# Cosine law of effusion and film thickness from a small source

## Statement

**Emission.** A small flat source that emits $N$ atoms in free molecular flow sends into the solid angle $d\Omega$, at angle $\theta$ from its normal, the number

$$dN=\frac{N}{\pi}\cos\theta\,d\Omega ,\qquad 0\le\theta<\frac{\pi}{2}. \tag{1}$$

**Deposit on any receiver.** Let $\rho$ be the distance from the source to a small receiving element, and $\beta$ the angle between the normal of that element and the line back to the source. The film thickness there is

$$t=\frac{V}{\pi}\,\frac{\cos\theta\cos\beta}{\rho^{2}},\qquad V=N v_a , \tag{2}$$

where $v_a$ is the film volume per atom. Thus $V$ is the volume that all emitted atoms would fill as film.

**Parallel plane.** On a plane parallel to the source at height $h$, at distance $r$ from the source normal,

$$\frac{t}{t_0}=\left[1+\left(\frac rh\right)^2\right]^{-2},\qquad t_0=\frac{V}{\pi h^{2}} . \tag{3}$$

For an isotropic point source the exponent is $-3/2$ in place of $-2$.

**Sphere.** If the source lies on the inside of a sphere of radius $R$, with its emitting plane tangent to the sphere, the whole sphere receives the uniform thickness

$$t=\frac{V}{4\pi R^{2}} . \tag{4}$$

**Off-axis monitor.** A small quartz crystal at distance $\rho_q$, seen from the source at angle $\theta_q$ and tilted by $\beta_q$ from facing the source, collects a thickness $t_q$. The thickness at the centre of the parallel plane follows from it as

$$t_0=K\,t_q,\qquad K=\frac{\rho_q^{2}}{h^{2}\cos\theta_q\cos\beta_q}. \tag{5}$$

The factor $K$ is called the tooling factor here.

## Premises and conventions

1. The source is either a small opening in the thin wall of a vessel filled with vapour, or a flat evaporating surface. The vapour in the vessel has an isotropic velocity distribution, which the outflow leaves undisturbed at the opening. The further premises for the evaporating surface are given with its proof.
2. Outside the source the atoms fly in straight lines, without collisions.
3. The source is so small, compared with its distance from every receiver, that a single $\rho$, $\theta$ and $\beta$ describe each receiving element.
4. Every atom stays where it first lands, and $v_a$ is the same on all receivers. Thickness is measured along the local normal of the receiver and is small compared with $\rho$.
5. Nothing blocks the line from the source to the receiving element.

The angle $\theta$ is measured from the source normal, which points into the vacuum. The source lies at the origin, in the plane $z=0$.

## Proof of the cosine law

### Effusion through an opening

Let the vapour contain $n$ atoms per unit volume, and let $F(v)\,dv$ be the fraction with speeds between $v$ and $v+dv$. By isotropy, the fraction of these whose velocities point into $d\Omega$ is $d\Omega/4\pi$.

Atoms of this group that cross the opening of area $A$ during a short time $dt$ start in a slanted cylinder. Its base is $A$, its slanted side has length $v\,dt$, and its height is $v\cos\theta\,dt$. Its volume is therefore $A v\cos\theta\,dt$. Collisions inside the cylinder alter the count by terms of higher order in $dt$, which vanish from the rate as $dt\to0$. The rate of passage is

$$d\dot N = n\,F(v)\,dv\,\frac{d\Omega}{4\pi}\,A\,v\cos\theta .$$

Integration over speed replaces $vF(v)$ by the mean speed $\bar v=\int_0^\infty vF(v)\,dv$:

$$d\dot N=\frac{n\bar v A}{4\pi}\cos\theta\,d\Omega . \tag{6}$$

The total rate follows by integration over the outward hemisphere, with $d\Omega=\sin\theta\,d\theta\,d\varphi$:

$$\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=2\pi\cdot\frac12=\pi ,
\qquad \dot N=\frac{n\bar vA}{4}. \tag{7}$$

Dividing (6) by (7) gives $d\dot N/\dot N=\cos\theta\,d\Omega/\pi$. The density and the mean speed have cancelled. If they drift during a deposition while the distribution stays isotropic, the angular factor stays fixed, and integration over time yields (1) for the total number $N$.

The factor $1/4$ in (7) can be checked for a Maxwell distribution at temperature $T$ and atomic mass $m$. Its mean speed is $\bar v=\sqrt{8k_BT/\pi m}$. The flux computed from the velocity component $v_z$ alone is

$$n\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_z^2/2k_BT}\,dv_z
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar v}{4}.$$

### Evaporation from a flat surface

Consider first the surface in equilibrium with its own vapour. By the counting that led to (6), the vapour atoms that arrive per unit area and time from directions within $d\Omega$ number $n\bar v\cos\theta\,d\Omega/4\pi$. Let a fraction $\alpha$ of them condense, and take as a premise that $\alpha$ depends neither on direction nor on speed.

Detailed balance, which holds in equilibrium for dynamics that are reversible in time, equates condensation from each direction with evaporation back into that direction. The evaporated flux into $d\Omega$ is then

$$\frac{\alpha n\bar v}{4\pi}\cos\theta\,d\Omega .$$

As a second premise, the surface evaporates in the same way when the vapour above it is removed. The total evaporated flux is $\alpha n\bar v/4$ by the integral in (7). The ratio of the two fluxes is again $\cos\theta\,d\Omega/\pi$, so (1) holds for this source as well.

### Atoms inside a cone

The number emitted within an angle $\theta_1$ of the normal follows from (1):

$$N(\theta_1)=\frac N\pi\,2\pi\int_0^{\theta_1}\cos\theta\sin\theta\,d\theta=N\sin^2\theta_1 . \tag{8}$$

## Proof of the deposit law

A receiving element of area $dS$ presents the area $\cos\beta\,dS$ at right angles to the arriving atoms. Seen from the source it fills the solid angle

$$d\Omega=\frac{\cos\beta\,dS}{\rho^2}.$$

By (1), the number of atoms landing on it is $(N/\pi)\cos\theta\cos\beta\,dS/\rho^2$. Each atom adds the volume $v_a$. Dividing the added volume by $dS$ gives the thickness (2).

The two cosines have different origins. The factor $\cos\theta$ belongs to the emission, and $\cos\beta$ to the tilt of the receiver. An isotropic point source, which sends equal numbers into equal solid angles over the full sphere, obeys $dN=(N/4\pi)\,d\Omega$. It keeps the second cosine and loses the first:

$$t_{\rm iso}=\frac{V}{4\pi}\,\frac{\cos\beta}{\rho^2}. \tag{9}$$

## Parallel plane

### Thickness profile

The plane $z=h$ has its normal parallel to that of the source, so $\beta=\theta$. For a point at distance $r$ from the axis,

$$\rho^2=h^2+r^2,\qquad \cos\theta=\cos\beta=\frac h\rho .$$

Insertion in (2) gives

$$t(r)=\frac V\pi\,\frac{h^2}{(h^2+r^2)^2}.$$

At $r=0$ this is $t_0=V/\pi h^2$, and the ratio is

$$\frac{t}{t_0}=\frac{h^4}{(h^2+r^2)^2}=\left[1+\left(\frac rh\right)^2\right]^{-2},$$

which is (3). For the isotropic source, (9) gives

$$t_{\rm iso}(r)=\frac{V}{4\pi}\,\frac{h}{(h^2+r^2)^{3/2}},\qquad
\frac{t_{\rm iso}(r)}{t_{\rm iso}(0)}=\left[1+\left(\frac rh\right)^2\right]^{-3/2}. \tag{10}$$

Near the axis the two profiles begin as $1-2(r/h)^2$ and $1-\tfrac32(r/h)^2$. At every $r>0$ the bracket exceeds 1, so the cosine source gives the steeper relative fall.

The ratio $r/h$ runs along the horizontal axis of the plot, which shows the thickness from each source relative to its own value at $r=0$. The two curves start together, and off the axis the cosine source always gives the lower one. At $r=h$ its film has fallen to 0.25 of the central thickness, against 0.35 for the isotropic source.

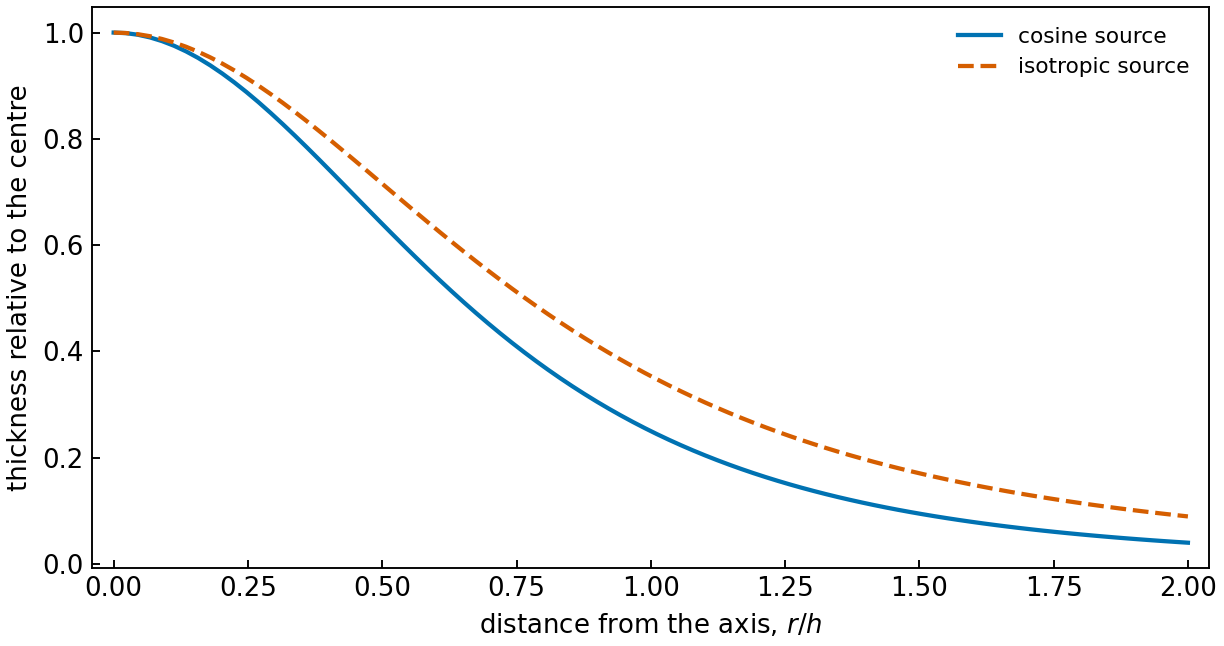

### Check by counting atoms

The profile can be obtained without the projection factor $\cos\beta$. A disc of radius $r$ on the plane is reached by the atoms inside the cone with $\sin^2\theta_1=r^2/(r^2+h^2)$. By (8), the film volume on the disc is $Vr^2/(r^2+h^2)$. A ring of width $dr$ has area $2\pi r\,dr$, hence

$$t(r)=\frac{V}{2\pi r}\,\frac{d}{dr}\!\left(\frac{r^2}{r^2+h^2}\right)
=\frac{V}{2\pi r}\,\frac{2rh^2}{(r^2+h^2)^2}
=\frac V\pi\,\frac{h^2}{(h^2+r^2)^2},$$

in agreement with the direct derivation. As $r\to\infty$ the volume on the disc tends to $V$, so the infinite plane collects every emitted atom.

### Uniformity against use of material

For a centred wafer of radius $a$, the fraction of the emitted atoms that it collects is

$$\eta=\frac{a^2}{a^2+h^2}. \tag{11}$$

Its mean thickness is the collected volume divided by the wafer area:

$$\bar t=\frac{\eta V}{\pi a^2}=\frac{V}{\pi(a^2+h^2)}=\frac{t_0}{1+(a/h)^2}. \tag{12}$$

Let $\delta=1-t(a)/t_0$ be the relative drop from centre to edge. Equation (3) gives $1+(a/h)^2=(1-\delta)^{-1/2}$, and therefore

$$h=\frac{a}{\sqrt{(1-\delta)^{-1/2}-1}},\qquad
\eta=1-\frac{1}{1+(a/h)^2}=1-\sqrt{1-\delta}. \tag{13}$$

The fraction collected is thus fixed by the edge drop, whatever the wafer size. A smaller drop requires a greater height and leaves a smaller share of the atoms on the wafer.

## Sphere through the source

Let the source sit at the point $O$ of a sphere with centre $C$ and radius $R$. Because the emitting plane is tangent at $O$, the source normal points along $OC$. Let $Q$ be any other point of the sphere.

In the triangle $OCQ$ the sides $CO$ and $CQ$ both equal $R$. The angles at $O$ and $Q$ are therefore equal. The angle at $O$ lies between the source normal and the line $OQ$, so it is $\theta$. The angle at $Q$ lies between the inward normal of the sphere and the line back to the source, so it is $\beta$. Hence $\beta=\theta$.

The foot of the perpendicular from $C$ halves the chord $OQ$, which gives

$$\rho=2R\cos\theta .$$

With these two relations, (2) becomes

$$t=\frac V\pi\,\frac{\cos^2\theta}{4R^2\cos^2\theta}=\frac{V}{4\pi R^2}.$$

The angle has cancelled, which proves (4). Multiplying by the area $4\pi R^2$ returns $V$, as conservation of atoms demands.

The cancellation needs the cosine of emission. With an isotropic source at $O$, (9) gives $t_{\rm iso}=V/(16\pi R^2\cos\theta)$, which varies over the sphere.

## Off-axis quartz crystal

The crystal is treated as a small receiver, and its reading as the thickness $t_q$ of the film on it. By (2),

$$t_q=\frac V\pi\,\frac{\cos\theta_q\cos\beta_q}{\rho_q^2}.$$

Dividing $t_0=V/\pi h^2$ by this expression removes $V$ and gives (5). The emitted quantity need not be known.

If the crystal centre lies at height $z_q$ and at distance $b$ from the source normal, then

$$\rho_q=\sqrt{b^2+z_q^2},\qquad \cos\theta_q=\frac{z_q}{\rho_q}.$$

For a crystal that faces the source, $\beta_q=0$ and

$$K=\frac{(b^2+z_q^2)^{3/2}}{h^2z_q}. \tag{14}$$

Two consequences follow.

- **A position with $K=1$.** Take the sphere of diameter $h$ that touches the source plane at the source and passes through the centre of the substrate plane. A crystal mounted flush with this sphere has $\rho_q=h\cos\theta_q$ and $\beta_q=\theta_q$. Equation (5) then gives $K=1$, and the crystal reads $t_0$ directly.
- **Effect of the emission law.** Equation (9), applied to the crystal and to the substrate centre, gives $K_{\rm iso}=\rho_q^2/(h^2\cos\beta_q)=K\cos\theta_q$. Whoever assigns the isotropic law to a cosine source underestimates $t_0$ by the factor $\cos\theta_q$.

## Size of the source

The third premise can be tested on the axis. Let the source be a disc of radius $s$ with uniform emission per unit area, each element obeying (1). The share of emission from a ring of radius $u$ and width $du$ is $2u\,du/s^2$. Its distance from the axial point at height $h$ is $\sqrt{h^2+u^2}$, and both cosines equal $h/\sqrt{h^2+u^2}$. Summing (2) over the rings gives

$$t_{\rm disc}=\frac V\pi\int_0^s\frac{h^2}{(h^2+u^2)^2}\,\frac{2u\,du}{s^2}
=\frac{V}{\pi s^2}\left[1-\frac{h^2}{h^2+s^2}\right]=\frac{V}{\pi(h^2+s^2)} .$$

For equal $V$, the thickness on the axis is lower than that of the small source by the relative amount

$$1-\frac{t_{\rm disc}}{t_0}=\frac{s^2}{h^2+s^2}. \tag{15}$$

## Numerical illustration: copper on a wafer

A copper source that satisfies the premises faces a parallel wafer of radius $a=$ 100 mm, centred at height $h=$ 400 mm. A quartz crystal facing the source is mounted at $b=$ 180 mm and $z_q=$ 350 mm. At the end of the run it reads a copper thickness $t_q=$ 80 nm. These are the given conditions of the exercise.

**View of the crystal.** The distance is $\rho_q=$ 394 mm, and $\cos\theta_q=$ 0.889. The ray through the crystal centre would meet the wafer plane at $r=bh/z_q=$ 206 mm, outside the wafer.

**Centre of the wafer.** Equation (14) gives $K=$ 1.089. The film at the centre is therefore

$$t_0=K\,t_q ,$$

which amounts to 87.1 nm.

**Rest of the wafer.** The results from (3), (11), (12) and $V=\pi h^2t_0$ are:

| Quantity | Value |
|---|---|
| Thickness at the wafer edge | 77.1 nm |
| Mean thickness on the wafer | 82.0 nm |
| Film volume of all emitted copper | 43.8 mm³ |
| Fraction collected by the wafer | 5.88 % |

**Wrong emission law.** The isotropic law would turn the same reading into a centre thickness of 77.5 nm. This lies below the crystal reading, whereas the cosine law puts the centre thickness above it.

**Source radius.** For a disc source of radius $s=$ 5 mm, (15) gives a relative lowering on the axis of 1.56 × 10⁻⁴, at equal emitted volume.

**A flatter film.** To limit the edge drop to $\delta=$ 0.05, (13) requires a height of 620 mm for the same wafer. The collected fraction then falls to 2.53 %.